\section*{Exchange oscillations under quasi-static detuning noise}

\textbf{Conventions.} Two electrons occupy a double dot, one in each dot. The detuning $\varepsilon$ is an energy, and the exchange energy $J>0$ is the energy of the triplet $|T_0\rangle$ minus that of the singlet $|S\rangle$. Spin operators are in units of $\hbar$. The exchange follows
\begin{equation}
J(\varepsilon)=J_0\,e^{\varepsilon/\varepsilon_0},\qquad \varepsilon_0>0 .
\label{eq:J}
\end{equation}
The noise adds an offset $\delta$ to the detuning. It is quasi-static: $\delta$ is constant during one run and varies from run to run as a Gaussian variable with mean zero and rms value $s$. Both dots have the same Zeeman energy, and no other noise acts. Angle brackets without a state label denote the average over runs. The symbol $J$ without argument is the exchange at the nominal detuning, where $\delta=0$.

\subsection*{Problem 1: One noiseless run}
The spins start in $|{\uparrow\downarrow}\rangle$ and evolve under $H=J\,\mathbf S_1\cdot\mathbf S_2$. Find the probability of return to $|{\uparrow\downarrow}\rangle$ after a time $t$, and the period.

\textbf{Solution.} With $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$, the initial state is $(|S\rangle+|T_0\rangle)/\sqrt2$. The energies are $-3J/4$ for $|S\rangle$ and $J/4$ for $|T_0\rangle$, so their difference is $J$, as the convention requires. Apart from a common phase factor, the return amplitude is $(1+e^{-iJt/\hbar})/2$. Its squared modulus is
\begin{equation}
P(t)=\tfrac12\left[1+\cos\theta\right],\qquad \theta=\frac{Jt}{\hbar}.
\label{eq:P}
\end{equation}
One oscillation is complete when $\theta=2\pi$, so the period is
\begin{equation}
t_J=\frac{2\pi\hbar}{J}=\frac{h}{J}.
\label{eq:period}
\end{equation}

\subsection*{Problem 2: From detuning noise to phase noise}
Find the precession phase in a run with offset $\delta$. Expand it to first order in $\delta/\varepsilon_0$, and give the rms fluctuation of the exchange to this order.

\textbf{Solution.} By \eqref{eq:J}, the offset multiplies the exchange by $e^{\delta/\varepsilon_0}$. The phase in that run is therefore
\begin{equation}
\varphi=\theta\,e^{\delta/\varepsilon_0}.
\label{eq:phase}
\end{equation}
Since $dJ/d\varepsilon=J/\varepsilon_0$, the first-order expansion is
\begin{equation}
\varphi_1=\theta\left(1+\frac{\delta}{\varepsilon_0}\right).
\label{eq:linear}
\end{equation}
The corresponding change in exchange is $J\delta/\varepsilon_0$, with rms value
\begin{equation}
\sigma_J=\frac{Js}{\varepsilon_0}.
\end{equation}
The fluctuation is proportional to the exchange itself. The relative fluctuation $r=s/\varepsilon_0$ does not depend on $J$.

\subsection*{Problem 3: The average over runs}
Define the coherence $C=\langle e^{i\varphi}\rangle$ and the envelope $|C|$. The averaged return probability is then $\langle P\rangle=(1+\mathrm{Re}\,C)/2$. Use the linear phase \eqref{eq:linear} to find the envelope and the time $T$ at which it has fallen to $1/e$.

\textbf{Solution.} Write $\delta=sz$, where $z$ is a Gaussian variable with mean zero and unit variance. Then
\begin{equation}
C_1=e^{i\theta}\,G(r\theta),\qquad
G(a)=\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\cos(az)\,dz .
\end{equation}
The sine part of the integral vanishes because its integrand is odd. Differentiation with respect to $a$, followed by integration by parts, gives
\begin{equation}
G'(a)=-\int_{-\infty}^{\infty}\frac{z\,e^{-z^2/2}}{\sqrt{2\pi}}\sin(az)\,dz=-a\,G(a).
\end{equation}
With $G(0)=1$ the solution is $G(a)=e^{-a^2/2}$. Hence
\begin{equation}
|C_1|=e^{-r^2\theta^2/2}=e^{-(t/T)^2},\qquad
T=\frac{\sqrt2\,\hbar}{\sigma_J}=\frac{\sqrt2\,\hbar\,\varepsilon_0}{J\,s}.
\label{eq:T}
\end{equation}
At $t=T$ the exponent is $-1$, and the phase at the nominal detuning is $\theta_1=\sqrt2/r$.

\subsection*{Problem 4: Counting the oscillations}
(a) Find the number $N=T/t_J$ of nominal periods within the decay time. (b) Express the envelope after $n$ periods through $N$. (c) Let $J(\varepsilon)>0$ now be any continuously differentiable function with nonzero slope on an interval, and keep the phase linear in $\delta$. For which functions is $N$ the same throughout the interval at fixed $s$?

\textbf{Solution.} (a) Division of \eqref{eq:T} by \eqref{eq:period} gives
\begin{equation}
N=\frac{\sqrt2\,\hbar\,\varepsilon_0}{Js}\,\frac{J}{2\pi\hbar}
=\frac{\varepsilon_0}{\sqrt2\,\pi\,s}.
\label{eq:N}
\end{equation}
The exchange cancels: a larger $J$ shortens the period and the decay time by the same factor.

(b) After $n$ periods $\theta=2\pi n$, so the exponent in \eqref{eq:T} is $-2\pi^2r^2n^2=-(n/N)^2$. The envelope is
\begin{equation}
|C_1|=e^{-(n/N)^2}.
\label{eq:envn}
\end{equation}

(c) The rms exchange fluctuation is now $s\,|dJ/d\varepsilon|$. The same steps give
\begin{equation}
N=\frac{J}{\sqrt2\,\pi\,s\,|dJ/d\varepsilon|}.
\end{equation}
If $N$ is constant, then $|dJ/d\varepsilon|/J=1/\ell$ with a constant length $\ell$ on the energy axis. A continuous slope without zeros keeps its sign, so integration gives $J\propto e^{\varepsilon/\ell}$ or $J\propto e^{-\varepsilon/\ell}$. Conversely, both functions give constant $N$. Independence of $J$ is thus the signature of an exponential exchange law.

\subsection*{Problem 5: Justifying the linear phase}
Return to the full phase \eqref{eq:phase}. (a) Show that the number of nominal periods before the envelope first reaches $1/e$ is independent of $J$ without any expansion. (b) Bound the error of $C_1$. (c) Show that \eqref{eq:N} follows in the limit $r\to0$.

\textbf{Solution.} (a) The full coherence is
\begin{equation}
C(\theta,r)=\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,
\exp\!\left(i\theta e^{rz}\right)dz .
\label{eq:full}
\end{equation}
It contains $J$ and $t$ through $\theta$ alone. The phase $\theta$ at which $|C|$ first equals $1/e$ is therefore a function of $r$, and so is the number of periods $\theta/2\pi$.

(b) For real $a$ and $b$, $|e^{ia}-e^{ib}|\le|a-b|$. Also $e^{rz}\ge1+rz$, so the phase error $\theta(e^{rz}-1-rz)$ is nonnegative. Completing the square gives $\langle e^{rz}\rangle=e^{r^2/2}$, and $\langle z\rangle=0$. Therefore
\begin{equation}
|C-C_1|\le\theta\left(e^{r^2/2}-1\right).
\label{eq:bound}
\end{equation}
At $\theta_1=\sqrt2/r$ the right-hand side becomes
\begin{equation}
D=\frac{\sqrt2}{r}\left(e^{r^2/2}-1\right),\qquad
\lim_{r\to0}\frac{D}{r}=\frac1{\sqrt2}.
\label{eq:D}
\end{equation}

(c) Set $u=r\theta$. The bound \eqref{eq:bound} is $u(e^{r^2/2}-1)/r$, which tends to zero uniformly on every bounded interval of $u$. There $|C|$ tends uniformly to $e^{-u^2/2}$, which decreases strictly and equals $1/e$ at $u=\sqrt2$. For any small $\eta>0$ and sufficiently small $r$, the envelope thus stays above $1/e$ for $0\le u\le\sqrt2-\eta$ and lies below it at $u=\sqrt2+\eta$. The first crossing tends to $u=\sqrt2$, and $r$ times the number of periods tends to $1/(\sqrt2\,\pi)$. This is \eqref{eq:N} under the premise $s\ll\varepsilon_0$.

\subsection*{Problem 6: A Si/SiGe singlet-triplet qubit}
A Si/SiGe singlet-triplet qubit obeys the model above with $\varepsilon_0=100\ \mu\mathrm{eV}$ and $s=5\ \mu\mathrm{eV}$. (a) Find $N$ and the envelope after one and after three periods. (b) Find the period and decay time at three assumed exchange energies, $0.2$, $1$ and $5\ \mu\mathrm{eV}$. (c) Check the linear phase. (d) Which rms noise would give $N=20$ at the same $\varepsilon_0$?

\textbf{Solution.} (a) The ratio is $r=0.050$, and \eqref{eq:N} gives
\begin{equation}
N=\frac{1}{\sqrt2\,\pi\,r}=4.50.
\end{equation}
By \eqref{eq:envn}, the envelope is $0.952$ after one period and $0.641$ after three.

(b) Equations \eqref{eq:period} and \eqref{eq:T} give the following times.

\begin{center}
\begin{tabular}{cccc}
$J$ ($\mu$eV) & $t_J$ (ns) & $T$ (ns) & $T/t_J$ \\ \hline
0.2 & 20.7 & 93.1 & 4.50 \\
1 & 4.14 & 18.6 & 4.50 \\
5 & 0.827 & 3.72 & 4.50
\end{tabular}
\end{center}

By \eqref{eq:J}, going from the first row to the last takes a detuning change of $\varepsilon_0\ln(J_{\rm last}/J_{\rm first})=322\ \mu\mathrm{eV}$. This step speeds up the oscillation by a factor of $25$ and leaves the number of oscillations unchanged.

(c) At $\theta_1$ the bound \eqref{eq:D} is $D=0.0354$. Numerical integration of \eqref{eq:full} at this phase gives $|C|=0.3689$, compared with $1/e=0.3679$; the difference lies within the bound. At a phase $1\,\%$ below $\theta_1$ the full envelope is $0.3763$, above $1/e$. At a phase $1\,\%$ above $\theta_1$ it is $0.3617$, below $1/e$. By continuity, the full exponential model has a $1/e$ crossing within $1\,\%$ of the $N$ found in (a).

The number of nominal periods $n$, divided by the $N$ of \eqref{eq:N} for each noise level, is varied in the figure, which compares the full envelope $|C|$ with the linear-phase result $|C_1|$ at fixed $\varepsilon_0=100\ \mu\mathrm{eV}$. For $s=5\ \mu\mathrm{eV}$ the two nearly coincide. For the stronger noise of $20$ and $50\ \mu\mathrm{eV}$, the full envelope has a higher tail and crosses $1/e$ beyond $n=N$.

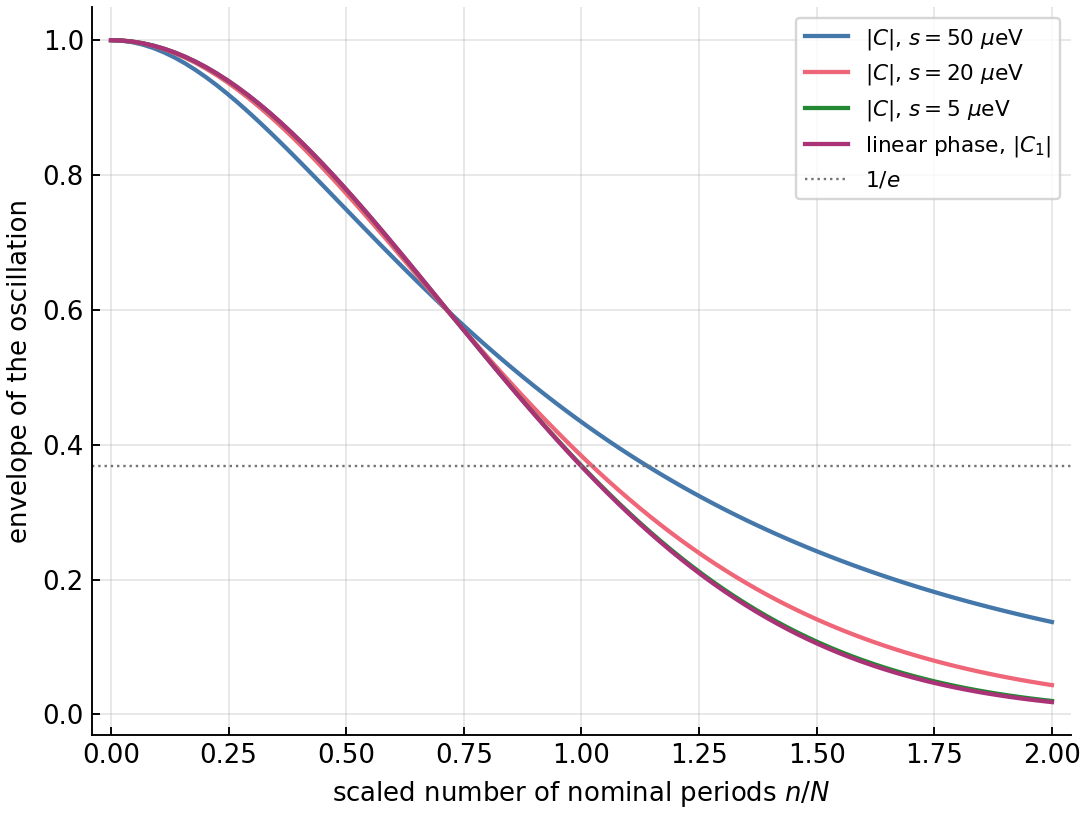

(d) Solving \eqref{eq:N} for the noise gives
\begin{equation}
s=\frac{\varepsilon_0}{\sqrt2\,\pi N}=1.13\ \mu\mathrm{eV}.
\end{equation}
The rms detuning noise must fall by a factor of $4.44$. At fixed $\varepsilon_0$ and $s$, a change of working point cannot replace this reduction, because \eqref{eq:N} does not contain $J$.